## Appendix: Purity in the Maccone–Pati relation

Let $A$ and $B$ be Hermitian operators on a finite-dimensional space, $s=\pm1$ and $K=A-isB$. For a density operator $\rho$, write $\langle X\rangle_\rho=\mathrm{Tr}\,\rho X$ and define

$$V_\rho=\mathrm{Var}_\rho A+\mathrm{Var}_\rho B,\qquad C_\rho=is\langle[A,B]\rangle_\rho,\qquad G_\rho=\langle K^\dagger K\rangle_\rho-|\langle K\rangle_\rho|^2 .$$

Since $K^\dagger K=A^2+B^2-is[A,B]$ and $|\langle K\rangle_\rho|^2=\langle A\rangle_\rho^2+\langle B\rangle_\rho^2$, pure and mixed states alike obey

$$V_\rho=C_\rho+G_\rho. \tag{1}$$

Here $G_\rho\ge0$, because it is the mean of $(K-\langle K\rangle_\rho)^\dagger(K-\langle K\rangle_\rho)$.

### Where purity enters

For a normalised pure state $\psi$, $G_\psi$ is the squared norm of a single vector, $\phi=(K-\langle K\rangle_\psi)\psi$, which is orthogonal to $\psi$. For any normalised $\psi_\perp$ orthogonal to $\psi$, the Cauchy–Schwarz inequality gives

$$G_\psi\ge|\langle\phi|\psi_\perp\rangle|^2=|\langle\psi|A+isB|\psi_\perp\rangle|^2\equiv M. \tag{2}$$

With (1), this is the Maccone–Pati relation, $V_\psi\ge C_\psi+M$. Equality holds for $\psi_\perp\propto\phi$, or for any $\psi_\perp$ if $\phi=0$.

### Correction for a mixed state

Admix an arbitrary density operator $\sigma$:

$$\rho=(1-\epsilon)|\psi\rangle\langle\psi|+\epsilon\sigma,\qquad 0\le\epsilon\le1 .$$

Means are linear in $\rho$, and complex numbers $a,b$ satisfy

$$|(1-\epsilon)a+\epsilon b|^2=(1-\epsilon)|a|^2+\epsilon|b|^2-\epsilon(1-\epsilon)|a-b|^2 .$$

Taking $a=\langle K\rangle_\psi$, $b=\langle K\rangle_\sigma$ and $D=|a-b|^2$ yields

$$G_\rho=(1-\epsilon)G_\psi+\epsilon G_\sigma+\epsilon(1-\epsilon)D .$$

Inserting this into (1) and applying (2) gives

$$V_\rho\ge C_\rho+M+\Delta,\qquad \Delta=\epsilon\,(G_\sigma+D-M)-\epsilon^2D. \tag{3}$$

The same $\psi_\perp$ as before gives equality. The first correction is $\epsilon\Delta_1$, with $\Delta_1=G_\sigma+D-M$, and the remainder is $-\epsilon^2D$. Because $G_\sigma$ and $D$ are non-negative, $\Delta\ge-\epsilon M$. Hence $V_\rho\ge C_\rho+(1-\epsilon)M$ holds without knowledge of $\sigma$.

### Size in the $J=1$ level of CO

Model CO as a spinless rigid linear rotor confined to $J=1$, with basis $J_z|m\rangle=m\hbar|m\rangle$, $m=0,\pm1$. Choose $A=J_x$, $B=J_y$ and $s=-1$. Then $C_\rho=\hbar\langle J_z\rangle_\rho$ and $K=J_+$, where

$$J_+|m\rangle=\hbar\sqrt{2-m(m+1)}\,|m+1\rangle .$$

Let the admixture be unpolarised, $\sigma=\mathbb{1}/3$, with an assumed weight $\epsilon$ = 0.05. It follows that $\langle K\rangle_\sigma=0$, $G_\sigma=\mathrm{Tr}(J_-J_+)/3=4\hbar^2/3$ and $D=|\langle J_+\rangle_\psi|^2$.

Consider $|0\rangle$, $|1\rangle$ and the $J_x=\hbar$ eigenstate $|x\rangle=(|1\rangle+\sqrt2\,|0\rangle+|{-1}\rangle)/2$. Equality is reached with $\psi_\perp=|1\rangle$, $|0\rangle$ and $(|1\rangle-|{-1}\rangle)/\sqrt2$, respectively. For these choices the model gives, in units of $\hbar^2$:

| $\psi$ | $M$ | $D$ | $\Delta_1$ | $C_\rho+M$ | $\Delta$ | $V_\rho$ |
|---|---|---|---|---|---|---|
| $\lvert0\rangle$ | 2 | 0 | −2/3 | 2.0000 | -0.0333 | 1.9667 |
| $\lvert1\rangle$ | 0 | 0 | 4/3 | 0.9500 | 0.0667 | 1.0167 |
| $\lvert x\rangle$ | 1/2 | 1 | 11/6 | 0.5000 | 0.0892 | 0.5892 |

For $|1\rangle$ and $|x\rangle$ the uncorrected bound $C_\rho+M$ remains valid but falls short of $V_\rho$ by 6.6% and 15%. The quadratic term vanishes for $|0\rangle$ and $|1\rangle$; for $|x\rangle$ it removes a fraction $6\epsilon/11$, or 2.7%, of the first correction.

For $|0\rangle$ the correction is negative. The variance sum is $V_\rho=(2-2\epsilon/3)\hbar^2$, while the uncorrected bound stays at $2\hbar^2$, exceeding it by 1.7% at the assumed weight. With $M$ carried over unchanged from the pure state, the inequality is therefore violated for every $\epsilon>0$, and the term $\Delta$ in (3) restores equality.

The variance sum is compared with the uncorrected bound through their difference $\Delta=V_\rho-(C_\rho+M)$, plotted against $\epsilon$ for the three states with $\sigma=\mathbb{1}/3$ and each $\psi_\perp$ held fixed. For every $\epsilon>0$ the difference is positive for $|1\rangle$ and $|x\rangle$, where the bound holds, and negative for $|0\rangle$, where it fails. Only the curve for $|x\rangle$ bends: it stays close to the first correction $\epsilon\Delta_1$ at the assumed weight $\epsilon$ = 0.05 and falls increasingly below it, by $\epsilon^2D$, as the admixture grows.

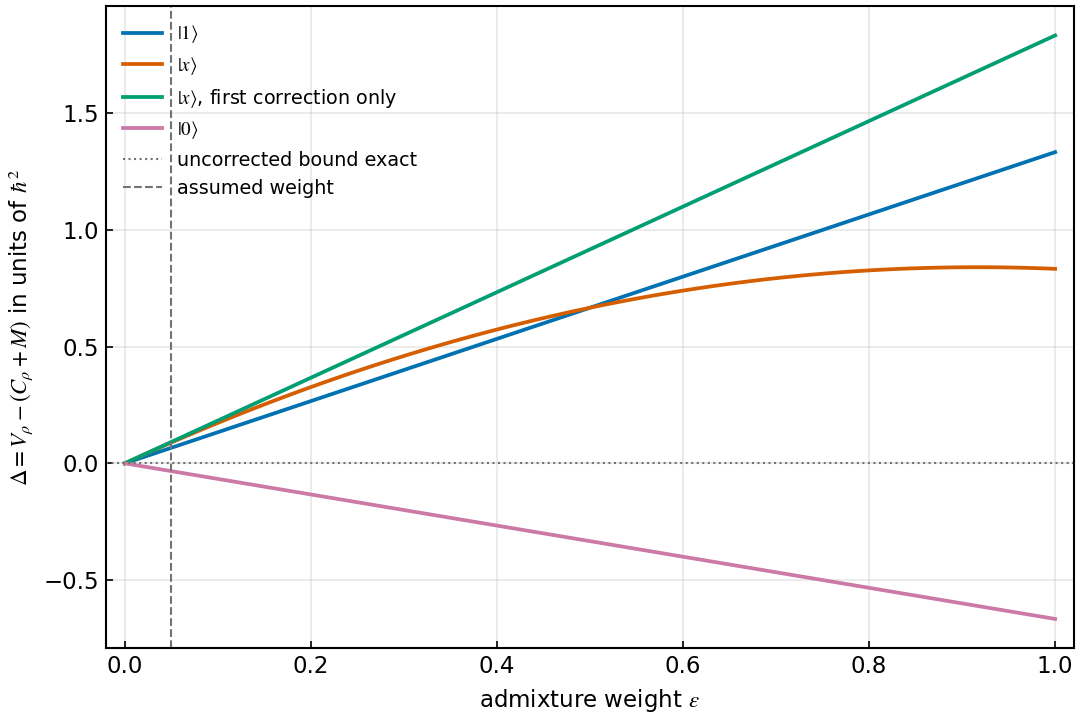

